## How does the Ni₃P/Ni₃Sn₄ thickness ratio respond as a Ni-P layer approaches pure Ni?

I am modelling a solder joint on a Ni-P layer with phosphorus atom fraction $y=$ 0.02. The part that reacts turns into Ni₃P, and the nickel it releases forms Ni₃Sn₄ with tin from the solder. For the volumes per formula unit I use the assumed values 45 Å³ for Ni₃P and 125 Å³ for Ni₃Sn₄.

What happens to the thickness ratio Ni₃P/Ni₃Sn₄ if I change one thing at a time?

1. The phosphorus fraction is halved.
2. Twice as much Ni-P is converted.
3. The phosphorus is graded through the converted part, with the same mean.
4. The number 0.02 turns out to be a mass fraction, not an atom fraction.
5. A fraction 0.2 of the released nickel stays dissolved in the solder.

I would like to see the sign of each effect before the algebra.

## Answer

### The balance behind the ratio

Take flat, dense layers of equal area, so that thickness is volume divided by area. All phosphorus of the converted Ni-P stays in Ni₃P, and the converted Ni-P is the sole source of nickel for both compounds. Except in change 5, all released nickel enters Ni₃Sn₄.

Let $N$ be the number of Ni and P atoms converted per unit area. They include $yN$ phosphorus atoms, which make $yN$ formula units of Ni₃P and bind $3yN$ nickel atoms. The nickel released is

$$(1-y)N-3yN=(1-4y)N .$$

Each formula unit of Ni₃Sn₄ takes three nickel atoms. The two thicknesses are therefore

$$h_{\mathrm P}=N\,y\,V_{\mathrm{Ni_3P}},\qquad h_{\mathrm S}=N\,\frac{1-4y}{3}\,V_{\mathrm{Ni_3Sn_4}},$$

and with $v=V_{\mathrm{Ni_3P}}/V_{\mathrm{Ni_3Sn_4}}$ their ratio is

$$r=\frac{h_{\mathrm P}}{h_{\mathrm S}}=\frac{3y\,v}{1-4y},\qquad 0<y<\tfrac14 .$$

For your starting point $r=$ 0.0235. When the Ni₃Sn₄ is 2000 nm thick, the model has 47.0 nm of Ni₃P beneath it.

Towards pure nickel, $r/y\to 3v$. The ratio vanishes in proportion to $y$, while the Ni₃Sn₄ thickness at fixed $N$ tends to the finite value $NV_{\mathrm{Ni_3Sn_4}}/3$.

### 1. Half the phosphorus

**Reasoning.** Compare at equal $N$. Half the phosphorus makes half the Ni₃P. Less nickel is bound there, so more is released and the Ni₃Sn₄ becomes thicker. The numerator halves and the denominator grows, so the ratio must fall to less than half.

**Calculation.** Replacing $y$ by $y/2$ gives

$$\frac{r(y/2)}{r(y)}=\frac{1-4y}{2(1-2y)} .$$

This factor is 0.479, and the new ratio is 0.0112. Beneath 2000 nm of Ni₃Sn₄ there are now 22.5 nm of Ni₃P.

The local sensitivity tells the same story:

$$\frac{d\ln r}{d\ln y}=\frac{1}{1-4y} .$$

It exceeds 1 for $0<y<1/4$ and tends to 1 as $y\to0$. Each further halving thus brings the factor closer to one half.

### 2. Twice as much Ni-P converted

**Reasoning.** Every converted portion has the same composition and delivers the two compounds in the same proportion. More conversion thickens both layers but cannot shift their ratio.

**Calculation.** Both $h_{\mathrm P}$ and $h_{\mathrm S}$ are proportional to $N$. Doubling $N$ doubles each of them, and $r$ stays at 0.0235.

### 3. Graded phosphorus with the same mean

**Reasoning.** The phosphorus-rich part supplies extra Ni₃P and less free nickel; the phosphorus-poor part does the reverse. Both amounts are linear in the local phosphorus fraction, so the deviations from the mean cancel in each total. The ratio should not change.

**Calculation.** Let $s$ run from 0 to 1 through the converted atoms, and let the local fraction be $2ys$. It rises from zero to $2y$, which is below $1/4$ here, and its mean is $y$. Then

$$r=\frac{v\int_0^1 2ys\,ds}{\int_0^1\frac{1-8ys}{3}\,ds}=\frac{3yv}{1-4y} .$$

The result is again 0.0235.

There is a trap in averaging the *local ratios* instead. That gives 0.0242, which is too high, because $r(y)$ curves upwards:

$$\frac{d^2r}{dy^2}=\frac{24v}{(1-4y)^3}>0 .$$

Add up the thicknesses first, then divide.

### 4. Mass fraction instead of atom fraction

**Reasoning.** A phosphorus atom is lighter than a nickel atom. The same number read as a mass fraction therefore means more phosphorus atoms, and the ratio rises.

**Calculation.** Let $w$ be the mass fraction and $\mu=M_{\mathrm{Ni}}/M_{\mathrm P}$. With masses of 58.693 amu for Ni and 30.974 amu for P, $\mu=$ 1.89. Counting atoms gives

$$y_w=\frac{\mu w}{1-w+\mu w},\qquad r_w=\frac{3v\mu w}{1-w-3\mu w} .$$

For $w=$ 0.02 the atom fraction is 0.0372, and the ratio becomes 0.0472. Relative to reading the same number as an atom fraction, the change is

$$\frac{r_w}{r(y=w)}=\mu\,\frac{1-4w}{1-w-3\mu w} ,$$

which equals 2.01 here. The numerator of the fraction exceeds its denominator by $3w(\mu-1)>0$, so the factor is larger than $\mu$. As $w\to0$ it falls to $\mu$ itself. The relative error from confusing the two fractions therefore does not disappear in the dilute limit, even though both ratios vanish.

### 5. Some released nickel stays in the solder

**Reasoning.** At equal $N$ the phosphorus balance is untouched, so the Ni₃P keeps its thickness. The Ni₃Sn₄ receives less nickel and is thinner. The ratio rises.

**Calculation.** If a fraction $f$ of the released nickel stays dissolved, $h_{\mathrm S}$ is multiplied by $1-f$, and

$$r_f=\frac{3yv}{(1-f)(1-4y)} .$$

With $f=$ 0.2 the ratio grows by the factor 1.25 to 0.0293. This factor does not contain $y$, so it survives unchanged on the way to pure nickel. For fixed $f<1$ the ratio still goes to zero, but with the steeper initial slope $3v/(1-f)$.

### The responses side by side

| Change | New ratio | New/old |
|---|---:|---:|
| Half the phosphorus | 0.0112 | 0.479 |
| Twice the conversion | 0.0235 | 1 |
| Graded, same mean | 0.0235 | 1 |
| Mass fraction | 0.0472 | 2.01 |
| Nickel left in solder | 0.0293 | 1.25 |

The ratios in the middle column rest on your assumed volumes. The factors in the last column do not, because $v$ cancels when the two compounds keep their volumes per formula unit.

All four curves fall to zero at pure nickel, but they approach it with different slopes. They show the thickness ratio against the stated phosphorus fraction, before any halving, for fixed volumes of 45 Å³ and 125 Å³ per formula unit; where nickel stays in the solder, its fraction is held at 0.2. Changes 2 and 3 have no curves of their own because they leave the ratio on the unchanged one.

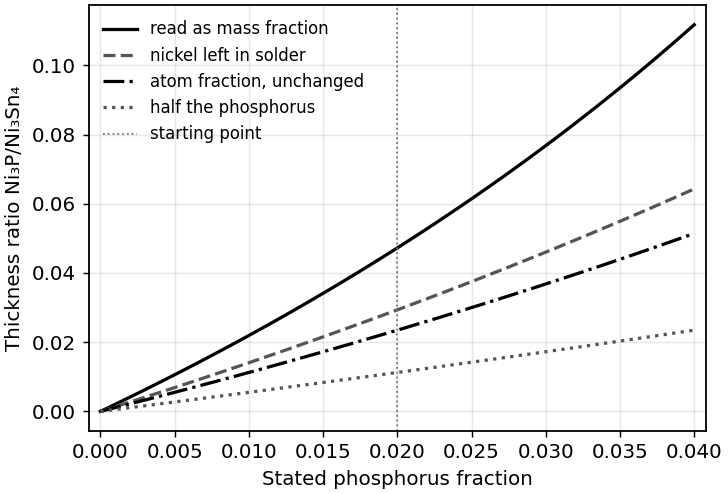

